\section*{Moving the axis of a magnetic lens}

\subsection*{1. Premises and goal}

A round magnetic lens has the $z$ axis as its symmetry axis. Its axial field on that axis is $B(z)$, and primes denote derivatives with respect to $z$. The goal is to make the lens act as if its axis were the parallel line $x=X$, $y=0$, while the lens itself stays in place. A deflector supplies the extra field.

The derivation uses these premises.
\begin{itemize}
\item The fields are static, and the beam region contains neither coils nor magnetic material. The field of the beam itself is left out of the model. There $\nabla\times\mathbf B=0$ and $\nabla\cdot\mathbf B=0$.
\item The potentials can be expanded in powers of the transverse coordinates near the $z$ axis, and the expansions can be differentiated term by term.
\item The deflector is a pure dipole oriented along $x$: its potential is $x$ times a function of $r=\sqrt{x^2+y^2}$ and $z$. Its strength is proportional to $X$.
\item The fields of lens and deflector add.
\end{itemize}
The sign convention is $\mathbf B=+\nabla\Psi$, so that $\nabla^2\Psi=0$. ``First order in $X$'' means that terms in $X^2$ and higher powers are dropped at fixed distance from the new axis.

\subsection*{2. The centred lens}

\textbf{Predict first.} $B(z)$ is given on a single line. How much of the field away from the line does it determine?

Rotational symmetry and regularity allow even powers of $r$ alone:
\begin{equation}
\Psi(r,z)=\sum_{n=0}^{\infty}c_n(z)\,r^{2n},\qquad c_0'(z)=B(z).
\end{equation}
The transverse part of the Laplacian turns $r^{2n}$ into $4n^2r^{2n-2}$. The coefficient of $r^{2n}$ in $\nabla^2\Psi=0$ therefore gives
\begin{equation}
4(n+1)^2c_{n+1}+c_n''=0 .
\end{equation}
Starting from $c_0$, this yields $c_1=-B'/4$ and $c_2=B'''/64$. Hence
\begin{equation}
\Psi=c_0-\frac{r^2}{4}B'+\frac{r^4}{64}B'''+O(r^6).
\label{eq:lens}
\end{equation}
The answer to the question is that $B(z)$ determines the whole expansion of the field; the additive constant in $c_0$ has no effect on $\mathbf B$.

Differentiation of \eqref{eq:lens} gives the components needed below:
\begin{align}
B_x&=-\frac{x}{2}B'+\frac{x r^2}{16}B'''+O(r^5),\label{eq:bx}\\
B_z&=B-\frac{r^2}{4}B''+O(r^4).\label{eq:bz}
\end{align}

\subsection*{3. What an electron meets on the shifted line}

\textbf{Predict first.} An electron travels along $x=X$, $y=0$. Which transverse field component does it meet, and with which sign?

Setting $x=X$, $y=0$ in \eqref{eq:bx} gives
\begin{equation}
B_x^{\rm lens}(X,0,z)=-\frac{X}{2}B'(z)+O(X^3),\qquad B_y^{\rm lens}(X,0,z)=0 .
\label{eq:error}
\end{equation}
The second equality holds because the transverse field of a round lens is radial, and the radial direction at this point is $x$. For $X>0$ and a rising axial field, $B'>0$, the transverse field points towards the old axis.

A centred lens has no transverse field on its own axis. The deflector must therefore cancel \eqref{eq:error}. This is a necessary condition. Whether it also repairs the field beside the new axis remains to be shown.

\subsection*{4. The field of the deflector}

Write the deflector potential as
\begin{equation}
\Delta=x\,g(r,z),\qquad g=\sum_{n=0}^{\infty}g_n(z)r^{2n},\qquad g_0=D(z).
\end{equation}
On the old axis its transverse field is $\partial_x\Delta=D(z)$, so $D$ is the field that a probe would read there.

\textbf{Predict first.} Can the designer choose $D(z)$ and the off-axis dipole field independently?

The transverse Laplacian acts on $x r^{2n}$ as
\begin{equation}
(\partial_x^2+\partial_y^2)\,x r^{2n}=x\,4n^2r^{2n-2}+2\,\partial_x r^{2n}
=4n(n+1)\,x r^{2n-2},
\end{equation}
where $\partial_x r^{2n}=2n\,x r^{2n-2}$ was used. Laplace's equation then demands
\begin{equation}
4(n+1)(n+2)g_{n+1}+g_n''=0 .
\label{eq:rec}
\end{equation}
The choice of $D$ thus fixes every $g_n$, and the answer is no. The first terms are
\begin{equation}
\Delta=x\left(D-\frac{r^2}{8}D''+O(r^4)\right).
\label{eq:defl}
\end{equation}

On the shifted line the deflector field is
\begin{equation}
\partial_x\Delta(X,0,z)=D-\frac{3X^2}{8}D''+\dots=D+O(X^3),
\end{equation}
because $D$ is itself proportional to $X$. Adding \eqref{eq:error} and requiring that the term linear in $X$ vanish gives
\begin{equation}
\boxed{\,D(z)=\frac{X}{2}\,\frac{dB}{dz}\,}
\label{eq:result}
\end{equation}
The field points along $+x$ where $XB'>0$. It contains no electron energy, because it cancels one magnetic field by another.

\subsection*{5. Does the whole field move?}

Let $\xi=x-X$ be the distance from the new axis in the $x$ direction.

\textbf{Predict first.} Equation \eqref{eq:bz} contains $r^2=(X+\xi)^2+y^2$. Its cross term $2X\xi$ makes the axial field of the lens lopsided about the new axis. What could remove this term?

The deflector also has an axial component. From \eqref{eq:defl} and \eqref{eq:result},
\begin{equation}
\partial_z\Delta=xD'+\dots=\frac{X(X+\xi)}{2}B''+\dots .
\end{equation}
The contributions linear in both $X$ and $\xi$ are
\begin{equation}
-\frac{X\xi}{2}B''\ \text{(lens)}\qquad\text{and}\qquad +\frac{X\xi}{2}B''\ \text{(deflector)},
\end{equation}
and they cancel. The same field that removes the transverse component on the new axis also restores the symmetry of this term.

To treat all powers of $\xi$ and $y$ together, start from the desired potential. A lens centred on the new axis would have the potential $\Psi(x-X,y,z)$. Taylor expansion gives
\begin{equation}
\Psi(x-X,y,z)=\Psi(x,y,z)-X\,\partial_x\Psi(x,y,z)+O(X^2).
\label{eq:shift}
\end{equation}
The required extra potential is therefore $-X\,\partial_x\Psi$ to first order.

\textbf{Predict first.} Is this extra potential one that the deflector can produce?

Three observations settle the question.
\begin{enumerate}
\item The derivative of a solution of Laplace's equation with respect to $x$ is again a solution, since $\partial_x$ commutes with $\nabla^2$.
\item Since $\Psi$ depends on $x$ and $y$ through $r^2$ alone, $\partial_x\Psi$ is $x$ times a series in $r^2$. It has the dipole form assumed for $\Delta$.
\item From \eqref{eq:lens},
\begin{equation}
-X\,\partial_x\Psi=x\left(\frac{X}{2}B'-\frac{Xr^2}{16}B'''+\dots\right),
\label{eq:match}
\end{equation}
so its transverse field on the old axis is $XB'/2$, which is the $D$ of \eqref{eq:result}.
\end{enumerate}
The recursion \eqref{eq:rec} admits one dipole potential for a given $D$. Consequently
\begin{equation}
\Delta=-X\,\partial_x\Psi
\label{eq:identity}
\end{equation}
holds for every term of the expansion. As a check, inserting $D''=XB'''/2$ in \eqref{eq:defl} reproduces the coefficient $-XB'''/16$ in \eqref{eq:match}.

Equations \eqref{eq:shift} and \eqref{eq:identity} together give
\begin{equation}
\Psi(x,y,z)+\Delta(x,y,z)=\Psi(\xi,y,z)+O(X^2).
\label{eq:moved}
\end{equation}
To first order in $X$, the field about the line $x=X$ is that of the centred lens. The equation of motion written in $(\xi,y,z)$ is then the one that holds in $(x,y,z)$ for the centred lens, to the same order. In particular, an electron sent along the new axis meets an axial field parallel to its velocity. The magnetic force vanishes and the electron goes straight on.

\subsection*{6. What remains at the next orders}

\textbf{Predict first.} The lens potential at $x=X+\xi$ contributes $+\tfrac12X^2\partial_\xi^2\Psi$ at second order. Does the deflector cancel this too?

Expand both contributions about the new axis, with $\Psi$ on the right evaluated at $(\xi,y,z)$:
\begin{align}
\Psi(X+\xi,y,z)&=\Psi+X\partial_\xi\Psi+\frac{X^2}{2}\partial_\xi^2\Psi+\frac{X^3}{6}\partial_\xi^3\Psi+\dots,\\
\Delta(X+\xi,y,z)&=-X\partial_\xi\Psi-X^2\partial_\xi^2\Psi-\frac{X^3}{2}\partial_\xi^3\Psi-\dots .
\end{align}
The sum is
\begin{equation}
\Psi_{\rm tot}=\Psi-\frac{X^2}{2}\partial_\xi^2\Psi-\frac{X^3}{3}\partial_\xi^3\Psi+O(X^4).
\label{eq:rest}
\end{equation}
The deflector contributes twice the second-order term of the lens with opposite sign, so a remainder survives.

On the new axis, \eqref{eq:lens} gives $\partial_\xi^2\Psi=-B'/2$ and $\partial_\xi^4\Psi=3B'''/8$, while odd derivatives vanish. Therefore
\begin{align}
B_z^{\rm tot}(\xi=y=0)&=B+\frac{X^2}{4}B''+O(X^4),\label{eq:resz}\\
B_x^{\rm tot}(\xi=y=0)&=-\frac{X^3}{8}B'''+O(X^5).\label{eq:resx}
\end{align}
The first line follows from $\partial_z$ of the second-order term in \eqref{eq:rest}. The second line follows from $\partial_\xi$ of the third-order term.

Beside the axis, the second-order term also contains
\begin{equation}
-\frac{X^2}{32}(3\xi^2+y^2)B'''
=-\frac{X^2}{16}(\xi^2+y^2)B'''-\frac{X^2}{32}(\xi^2-y^2)B''' .
\end{equation}
The last part is a quadrupole: it treats the $x$ and $y$ directions differently. The round symmetry about the new axis is thus a first-order statement, as \eqref{eq:moved} says.

\subsection*{7. The bell-shaped field}

Glaser's model field with peak $B_0$ and half-width $a$ is
\begin{equation}
B(z)=\frac{B_0}{1+u^2},\qquad u=\frac{z}{a}.
\end{equation}

\textbf{Predict first.} Sketch the required deflector field. How many signs does it have, and where is it zero?

Equation \eqref{eq:result} and $d/dz=a^{-1}d/du$ give
\begin{equation}
D(z)=-\frac{XB_0}{a}\,\frac{u}{(1+u^2)^2}.
\label{eq:glaser}
\end{equation}
For $X>0$ it is positive before the lens centre, zero at the centre, and negative behind it. Its extrema follow from
\begin{equation}
\frac{d}{du}\frac{u}{(1+u^2)^2}=\frac{1-3u^2}{(1+u^2)^3}=0
\quad\Rightarrow\quad u=\pm\frac{1}{\sqrt3}.
\end{equation}
At $u=-1/\sqrt3$ one has $(1+u^2)^2=16/9$, so the peak is
\begin{equation}
D_{\max}=\frac{3\sqrt3}{16}\,\frac{XB_0}{a}.
\label{eq:peak}
\end{equation}

The electron energy enters when the cancelled impulse is expressed as an angle. An electron of charge $-e$ moving along $+z$ on the new axis receives from the deflector the momentum change $dp_y/dz=-eD$. Over the half-space before the lens centre,
\begin{equation}
\Delta p_y=-e\int_{-\infty}^{0}D\,dz=-\frac{eX}{2}\bigl[B(0)-B(-\infty)\bigr]=-\frac{eXB_0}{2}.
\end{equation}
The lens supplies the opposite impulse to first order in $X$. With total momentum $p$, the deflector impulse corresponds to the ratio
\begin{equation}
\theta=\frac{|\Delta p_y|}{p}=\frac{eXB_0}{2p}.
\label{eq:theta}
\end{equation}
For an electron accelerated from rest through the voltage $U$, the relation $(mc^2+eU)^2=(pc)^2+(mc^2)^2$ gives
\begin{equation}
p=\sqrt{2meU\left(1+\frac{eU}{2mc^2}\right)}.
\label{eq:p}
\end{equation}

\subsection*{8. Numerical illustration}

Take a shift $X=0.5$~mm and an accelerating voltage $U=50$~kV. The model lens has an assumed peak field $B_0=0.1$~T and an assumed half-width $a=10$~mm.

\textbf{Predict first.} Which of the following results would change if the voltage alone were changed?

Equation \eqref{eq:peak} gives the peak compensating field
\begin{equation}
D_{\max}=1.62\ \text{mT}\quad\text{at}\quad z=-\frac{a}{\sqrt3}=-5.77\ \text{mm}.
\end{equation}
An equal field of opposite sign is required at the mirror position behind the lens centre.

The deflector field $D(z)$ on the old axis is plotted against $z$ for $X=0.5$ mm, $B_0=0.1$ T and $a=10$ mm. It is positive before the lens centre, passes through zero there and is negative behind it, with its extrema at the marked positions $z=\pm a/\sqrt3$.

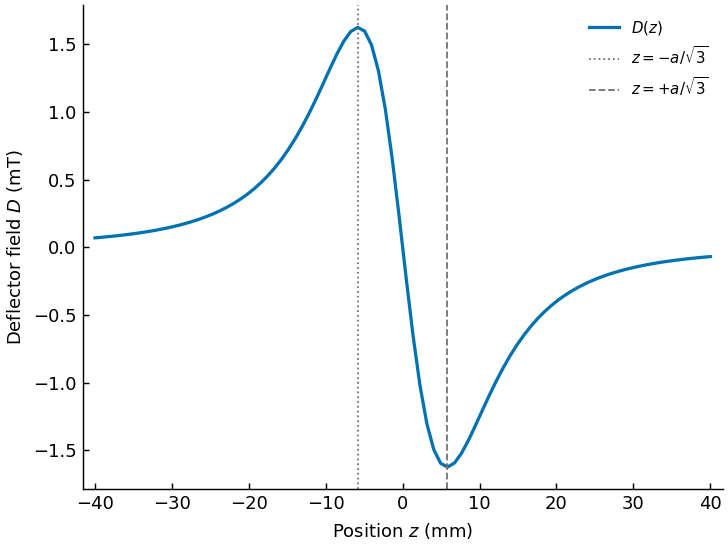

Equation \eqref{eq:p} gives $p=1.24 \times 10^{-22}$~kg\,m/s. The impulse ratio \eqref{eq:theta} is then
\begin{equation}
\theta=32.4\ \text{mrad}.
\end{equation}
The deflector supplies this impulse in the first half of the lens and the opposite one in the second half.

The leading remainders follow from \eqref{eq:resz} and \eqref{eq:resx}. At the lens centre $B''=-2B_0/a^2$, so the relative change of the axial field is
\begin{equation}
\frac{X^2B''(0)}{4B_0}=-\frac{X^2}{2a^2}=-0.00125.
\end{equation}
At $u=-1/\sqrt3$ the third derivative is $B'''=-27\sqrt3\,B_0/(16a^3)$. The leading transverse remainder, divided by $D_{\max}$, is
\begin{equation}
\frac{-X^3B'''/8}{D_{\max}}=\frac{9X^2}{8a^2}=0.00281.
\end{equation}

Of these results, $p$ and $\theta$ alone depend on the voltage. The compensating field $D(z)=(X/2)\,dB/dz$ is set by the shift and the lens field, and for this model lens it peaks at 1.62~mT.